# Gel threshold for bursts of activation in one cluster

## Model and conventions

- **Active site:** a site on a tin-oxo cage that can form one link to another cage.
- **Absorption:** the number of events per cage is Poisson with mean $\mu$. All cages see the same fluence, and earlier events do not change the absorption cross-section.
- **Burst:** each event activates $n$ sites in the cage that absorbed. Values of $n$ for different events are independent. Depletion of sites is neglected.
- **Pairing:** each active site is linked with probability $c$, where $0<c<1$. Linked sites pair at random, irrespective of how they were activated.
- **Limit:** the number of cages tends to infinity, and closed loops in any finite neighbourhood have vanishing probability.
- **Gel:** a connected network that holds a nonzero fraction of all cages.

Let $N$ be the number of active sites on a cage and $m=\langle N\rangle=\mu\langle n\rangle$ its mean. The threshold value of $m$ is $m_c$.

The deep-ultraviolet cage has $n=1$. To see what bursts change, admit a second burst size:

$$P(n=2)=q,\qquad P(n=1)=1-q,\qquad 0\le q\le 1.$$

The cage of the setting is $q=0$. For any $q$, $\langle n\rangle=1+q$ and $m=\mu(1+q)$.

## Two kinds of site

An active site is either *single* (from a burst of one) or *twin* (from a burst of two). A twin burst supplies two sites, so a randomly chosen active site is a twin with probability

$$b=\frac{2q}{1+q}.$$

Follow a link to a new cage. It arrives at a random active site. Count the other active sites there:

- Arrival at a single: the other events supply $m$ further sites on average. The Poisson law makes their number independent of the event that was hit.
- Arrival at a twin: the same $m$, plus the partner, hence $m+1$.

Each further site is linked with probability $c$, and its link leads to a single with probability $1-b$ or to a twin with probability $b$. With rows for the present kind and columns for the next kind, in the order single, twin, the mean numbers of onward arrivals are

$$M=c\begin{pmatrix}(1-b)m & b\,m\\ (1-b)(m+1) & b(m+1)\end{pmatrix}.$$

The rows are proportional, so $\det M=0$. The eigenvalues are $0$ and the trace,

$$\lambda=c\,(m+b).$$

The next kind is drawn independently of the present one. The arrivals therefore form a one-type branching process with mean offspring $\lambda$. By the branching-process theorem it can continue without end if $\lambda>1$, and it dies out with certainty if $\lambda\le1$ (the offspring number is random here). Setting $\lambda=1$:

$$\boxed{\,m_c=\frac1c-b=\frac1c-\frac{2q}{1+q}\,}$$

Since $1/c>1\ge b$, this $m_c$ is positive for every $q$. The shift $b$ is the mean number of partners that come with a reached site.

## Mean active-site number at a given gel fraction

Let $t$ be the probability that an active site is linked and that its link leads into an endless network. Let $g$ be the fraction of all cages in the gel.

**Step 1.** A cage is outside the gel if none of its active sites leads to an endless network. Averaging $(1-t)^N$ over the Poisson number of events gives

$$1-g=\exp\{-\mu[1-(1-q)(1-t)-q(1-t)^2]\}=\exp\{-m\,t\,(1-bt/2)\}.$$

**Step 2.** At a reached site the other events contribute the same factor $1-g$. A partner is present with probability $b$ and contributes $1-t$. The combined factor is $(1-g)(1-bt)$, so

$$t=c\,[\,1-(1-g)(1-bt)\,].$$

**Step 3.** This is linear in $t$ at fixed $g$:

$$t=\frac{c\,g}{1-cb(1-g)},\qquad m(g)=\frac{-\ln(1-g)}{t\,(1-bt/2)},\qquad 0<g<1.$$

**Check.** As $g\to0$, $-\ln(1-g)\to g$ and $t\to cg/(1-cb)$. Hence $m\to(1-cb)/c=1/c-b$, the threshold found from $M$.

For the cage with $n=1$, $b=0$ and $t=cg$:

$$m(g)=\frac{-\ln(1-g)}{c\,g},\qquad m_c=\frac1c.$$

## Numbers

Take an assumed linked fraction $c=$ 0.4. For the comparison model take an assumed twin probability $q=$ 0.5, which gives $b=$ 0.667. Both models have the same $c$.

| Model | $m_c$ | $m$ at $g=$ 0.5 |
|---|---:|---:|
| cage, $n=1$ | 2.50 | 3.47 |
| bursts of one or two | 1.83 | 3.25 |

The threshold falls by $b$. The mean active-site number needed for the stated gel fraction also falls.

Do bursts lower the required mean active-site number at every gel fraction? The plot shows $m(g)$ for both models at $c=$ 0.4, with $q=$ 0.5 for bursts of one or two. The burst curve starts lower but crosses the $n=1$ curve at $g=$ 0.64, and above this gel fraction bursts require more active sites per cage.

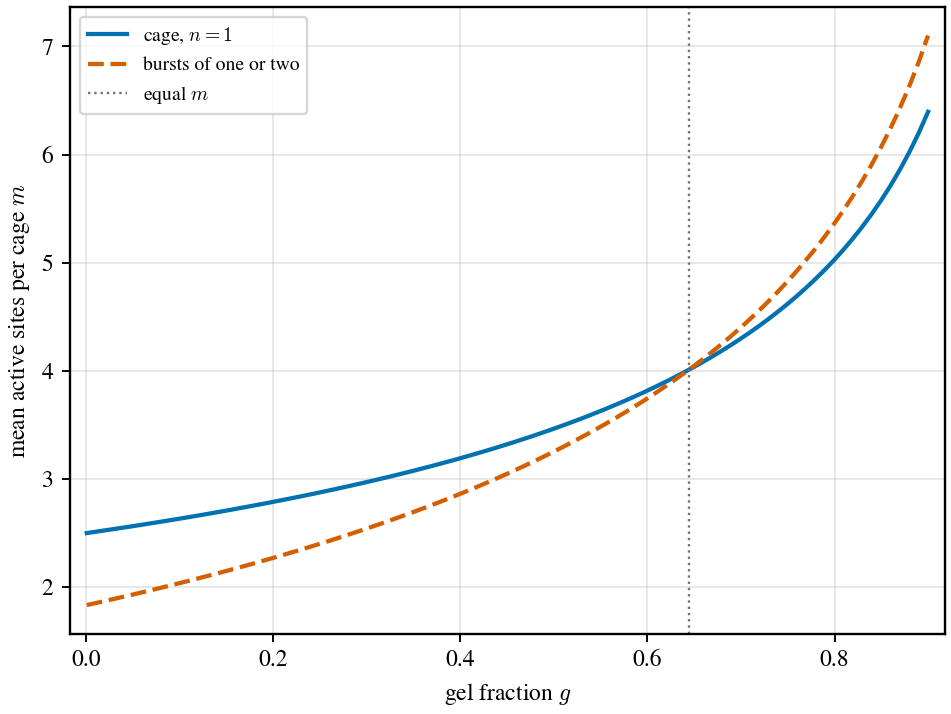

**Dose for $n=1$.** Let $\sigma$ be the absorption cross-section per cage and $D$ the local dose, the light energy per area that reaches the cages. With photon energy $E_\gamma$,

$$m=\mu=\frac{\sigma D}{E_\gamma},\qquad D_c=\frac{E_\gamma}{c\,\sigma}.$$

At a wavelength of 193 nm, $E_\gamma=$ 6.42 eV. An assumed $\sigma=$ 10⁻¹⁶ cm² gives

- threshold: $D_c=$ 25.7 mJ/cm²;
- gel fraction 0.5: $D=$ 35.7 mJ/cm².

These doses belong to the model with its assumed $c$ and $\sigma$.

## Comparison with the general statement

Let $n$ have any distribution with $\langle n\rangle>0$ and finite $\langle n^2\rangle$. Pairs of distinct active sites on one cage come from two sources:

- different events: $\mu^2\langle n\rangle^2=m^2$ ordered pairs on average;
- the same event: $\mu\langle n(n-1)\rangle$ ordered pairs on average.

A link reaches a cage with probability proportional to $N$. The mean number of other active sites found there is

$$\frac{\langle N(N-1)\rangle}{\langle N\rangle}=m+\frac{\langle n(n-1)\rangle}{\langle n\rangle}.$$

Multiplying by $c$ and setting the product to one:

$$m_c=\frac1c-\frac{\langle n(n-1)\rangle}{\langle n\rangle}.$$

Term by term:

| Quantity | one or two sites | $n=1$ |
|---|---:|---:|
| $\langle n\rangle$ | $1+q$ | $1$ |
| $\langle n(n-1)\rangle$ | $2q$ | $0$ |
| shift | $2q/(1+q)=b$ | $0$ |
| $m_c$ | $1/c-b$ | $1/c$ |

The two-kind model reproduces the general formula for every $q$.

Consequences:

- Independent activation means Poisson $N$, with threshold $1/c$. The $n=1$ cage has this threshold: Poisson absorption alone gives no reduction.
- If bursts with $n\ge2$ occur, the shift is positive. A positive $m_c$ is then below $1/c$ at the same $c$.
- If the formula gives $m_c\le0$, then $\lambda>1$ for every $m>0$, and there is no positive threshold.

## Exercise

Every event activates two sites. Find $m_c$ and the threshold number of events per cage for $c=$ 0.4.

**Solution.** Here $q=1$ and $b=1$, so $m_c=1/c-1=$ 1.50. Each event supplies two sites, so $\mu_c=m_c/2=$ 0.750.